# Transient of the altered layer in a binary target: TaSi₂ under 1 keV Ar⁺

## 1. Task, premises, conventions

Species A is Ta, species B is Si. Bulk atomic fractions are $c_A=1/3$ and $c_B=2/3$, with $c_A+c_B=1$.

Premises of the model:

- A surface layer of fixed thickness $L$ is uniformly mixed. Its atomic fraction of Ta is $x$, that of Si is $1-x$.
- Layer and bulk have the same atomic density $N$ (all atoms per volume), whatever the composition.
- One ion removes $y_A x$ atoms of Ta and $y_B(1-x)$ atoms of Si. The yields per unit surface fraction, $y_A$ and $y_B$, are positive constants.
- The layer moves inward with the surface. Each removed atom is replaced by one atom from the bulk, on average of bulk composition.
- Argon is not retained.

$\Phi$ is the fluence in ions per area, and $z$ is the eroded depth. The total yield is

$$Y(x)=y_A x+y_B(1-x),\qquad dz=\frac{Y(x)}{N}\,d\Phi .$$

At $\Phi=0$ the layer has bulk composition, $x=c_A$.

**Task.** Find the eroded depth $z_1$ and the fluence $\Phi_1$ at which the deviation from the steady composition has fallen to $1/\mathrm e$ of its initial value.

**Model numbers.** All of these are assumed: $y_A$ = 0.5 and $y_B$ = 1.5 atoms per ion, $L$ = 3 nm, $N$ = 7 × 10²² atoms/cm³. The ion energy enters through the assumed yields and thickness. The results are therefore those of the model.

## 2. Wrong attempt

**This section is wrong. It contains one faulty line, and its answer must not be used.**

*Steady state.* The composition stops changing when the sputtered flux has bulk composition:

$$\frac{y_A x_\infty}{y_B(1-x_\infty)}=\frac{c_A}{c_B}
\quad\Rightarrow\quad
x_\infty=\frac{c_A y_B}{y_A c_B+y_B c_A}.$$

*Relaxation.* The layer holds $NL$ atoms per area. Eroding a depth $L$ removes $NL$ atoms and brings in as many. So $L$ is taken as the relaxation depth:

$$\frac{dx}{dz}=-\frac{x-x_\infty}{L}
\quad\Rightarrow\quad
x-x_\infty=(c_A-x_\infty)\,\mathrm e^{-z/L}.$$

This gives $z_1=L$.

*Conversion to fluence.* Write $Y_0=Y(c_A)$ and $Y_\infty=Y(x_\infty)$. Since $Y$ is linear in $x$, the attempt has $Y=Y_\infty+(Y_0-Y_\infty)\mathrm e^{-z/L}$. With $u=z/L$,

$$\Phi_1=NL\int_0^1\frac{du}{Y_\infty+(Y_0-Y_\infty)\mathrm e^{-u}}
=\frac{NL}{Y_\infty}\ln\frac{Y_0+(\mathrm e-1)Y_\infty}{Y_0}.$$

**Wrong answer:** $z_1$ = 3 nm and $\Phi_1$ = 1.97 × 10¹⁶ ions/cm².

## 3. The symptom

Count Ta atoms for the first ions, when $x=c_A$.

| Ta atoms per ion at $\Phi=0$ | Expression | Value |
|---|---|---|
| supplied from the bulk | $c_AY_0$ | 0.389 |
| sputtered | $y_Ac_A$ | 0.167 |
| gained, by counting | $c_AY_0-y_Ac_A$ | 0.222 |
| gained, by the attempt | $(x_\infty-c_A)Y_0$ | 0.311 |

The last row follows from the attempt's own equation, because $NL\,dx/d\Phi=L\,Y\,dx/dz$. The two gains should agree. The attempt's gain is larger by a factor of 1.40.

A limit makes the conflict sharper. Let $y_A\to0$, so that no Ta is sputtered. Then $x_\infty\to1$, and the attempt's initial gain becomes $(1-c_A)Y_0=c_BY_0$. The bulk supplies $c_AY_0$. For TaSi₂ the ratio is $c_B/c_A=2$: the layer would gain twice as much Ta as enters it.

## 4. The faulty line

The faulty line is

$$\frac{dx}{dz}=-\frac{x-x_\infty}{L}\qquad\textbf{(wrong)}.$$

Eroding a depth $dz$ brings in $N\,dz$ atoms, of which a fraction $c_A$ is Ta. It also removes $N\,dz$ atoms, of which a fraction $s(x)=y_Ax/Y(x)$ is Ta. Hence

$$L\frac{dx}{dz}=c_A-s(x).$$

The attempt put $x_\infty-x$ in place of $c_A-s(x)$. Both vanish at the steady state, but their slopes differ. Define the relaxation denominator

$$D=y_Ac_B+y_Bc_A .$$

Then

$$c_A-s(x)=\frac{c_AY(x)-y_Ax}{Y(x)}
=\frac{c_Ay_B-Dx}{Y(x)}
=-\frac{D}{Y(x)}\,(x-x_\infty).$$

The factor $D/Y(x)$ is missing from the faulty line. Replacing all the atoms by number does not fix the relaxation depth, because the sputtered atoms do not have the layer's composition when $y_A\ne y_B$.

## 5. Mended derivation

### Balance in fluence

Per ion, the layer gains $c_AY(x)$ atoms of Ta and loses $y_Ax$:

$$NL\frac{dx}{d\Phi}=c_A\left[y_Ax+y_B(1-x)\right]-y_Ax .$$

Collect the terms in $x$. Their coefficient is $c_Ay_A-c_Ay_B-y_A=-(y_Ac_B+y_Bc_A)=-D$. So

$$NL\frac{dx}{d\Phi}=c_Ay_B-Dx=-D\,(x-x_\infty),\qquad x_\infty=\frac{c_Ay_B}{D}.$$

The equation is linear with constant coefficients. With $x(0)=c_A$,

$$\boxed{\,x(\Phi)=x_\infty+(c_A-x_\infty)\,\mathrm e^{-\Phi/\Phi_0},\qquad
\Phi_0=\frac{NL}{y_Ac_B+y_Bc_A}\,}$$

Under the stated premises the relaxation is exponential in fluence at any size of the initial deviation. The required fluence is $\Phi_1=\Phi_0$.

### Check by counting both species

Let $n_A=NLx$ and $n_B=NL(1-x)$ be the atoms per area in the layer. Their balances are

$$\frac{d}{d\Phi}\begin{pmatrix}n_A\\n_B\end{pmatrix}
=\frac1{NL}\begin{pmatrix}-y_Ac_B&y_Bc_A\\ y_Ac_B&-y_Bc_A\end{pmatrix}
\begin{pmatrix}n_A\\n_B\end{pmatrix}.$$

The matrix without its prefactor has determinant 0 and trace $-D$, so its eigenvalues are 0 and $-D$. The first expresses the conserved total $n_A+n_B=NL$. The second gives the decay constant $D/(NL)=1/\Phi_0$ again.

### From fluence to eroded depth

The total yield follows the composition:

$$Y(\Phi)=Y_\infty+(Y_0-Y_\infty)\,\mathrm e^{-\Phi/\Phi_0},$$

$$Y_0=y_Ac_A+y_Bc_B,\qquad Y_\infty=\frac{y_Ay_B}{D}.$$

Integrating $dz=Y\,d\Phi/N$ gives

$$z(\Phi)=\frac1N\left[Y_\infty\Phi+(Y_0-Y_\infty)\Phi_0\left(1-\mathrm e^{-\Phi/\Phi_0}\right)\right].$$

Set $\Phi=\Phi_0$ and use $\Phi_0/N=L/D$:

$$\boxed{\,z_1=L\,\frac{(1-\mathrm e^{-1})\,Y_0+\mathrm e^{-1}\,Y_\infty}{D}\,}$$

The numerator is the total yield averaged over the fluence from 0 to $\Phi_0$. The depth $z_1$ equals $L$ when this mean yield equals $D$.

### Sign of the error

Subtract the denominator from the total yield:

$$Y(x)-D=(y_B-y_A)(c_B-x).$$

For $y_A\ne y_B$ the two agree at the single composition $x=c_B$: the surface fraction of A must equal the *bulk fraction of B*. For $y_A=y_B$ they agree at every $x$, but then $x_\infty=c_A$ and there is no transient.

The local relaxation depth, defined by $dx/dz=-(x-x_\infty)/\lambda$, is

$$\lambda(x)=L\,\frac{Y(x)}{D}.$$

It changes along the transient, so for $y_A\ne y_B$ the composition is exponential in $\Phi$ but not in $z$.

In the model for TaSi₂, $x$ rises from $1/3$ to $x_\infty$ = 0.600. It stays below $c_B=2/3$, and $y_B>y_A$. Thus $Y>D$ throughout, and $L$ underestimates the relaxation depth. The local depth falls from 4.20 nm at the start to 3.24 nm at the steady state.

## 6. Size of the error in the setting

The yields entering the result are $D$ = 0.833, $Y_0$ = 1.17 and $Y_\infty$ = 0.900 atoms per ion. For the time, take a given Ar⁺ current density $j$ = 10⁻⁵ A/cm². Each ion carries one elementary charge $q$, so $t=q\Phi/j$.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| eroded depth $z_1$ (nm) | 3 | 3.85 |
| fluence $\Phi_1$ (ions/cm²) | 1.97 × 10¹⁶ | 2.52 × 10¹⁶ |
| time $t_1$ (s) | 316 | 404 |
| fraction of the initial deviation left at the listed fluence, by the mended law | 0.458 | 0.368 |
| Ta fraction $x$ at the listed fluence, by the mended law | 0.478 | 0.502 |

The wrong depth is too small by 22.0 %, and the wrong fluence by 21.9 %. An exposure stopped at the wrong fluence leaves the layer poorer in Ta than intended.

**The error can change sign.** Keep the assumed yields and $L$, but exchange the bulk fractions: $c_A=2/3$, $c_B=1/3$. Since $y_B>y_A$, $x$ starts at $2/3$ and rises, so it lies above $c_B$ throughout. Then $Y<D$, and $L$ overestimates the depth. The mended formula gives $z_1$ = 1.96 nm for this second model target, against $L$ = 3 nm. A fixed correction factor therefore cannot repair the faulty line; $D$ and $Y(x)$ have to be kept apart.

The mended depth $z_1$ falls as the bulk becomes richer in Ta, and it crosses the wrong value $z_1=L$ between the two model targets. It is plotted against the bulk fraction $c_A$, with $y_A$ = 0.5 and $y_B$ = 1.5 atoms per ion and $L$ = 3 nm held fixed; the vertical lines mark TaSi₂ and the target with exchanged fractions.

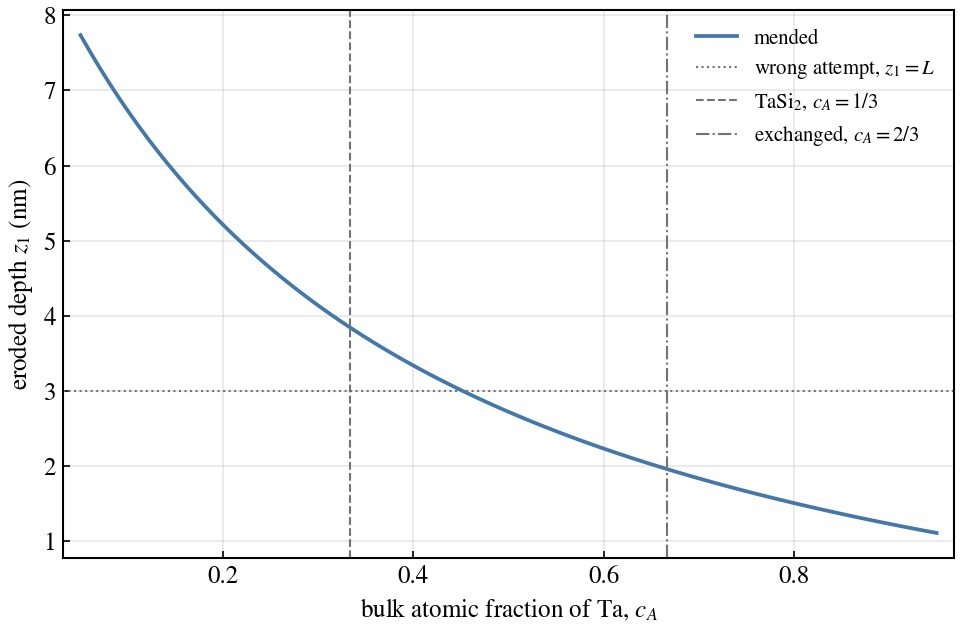

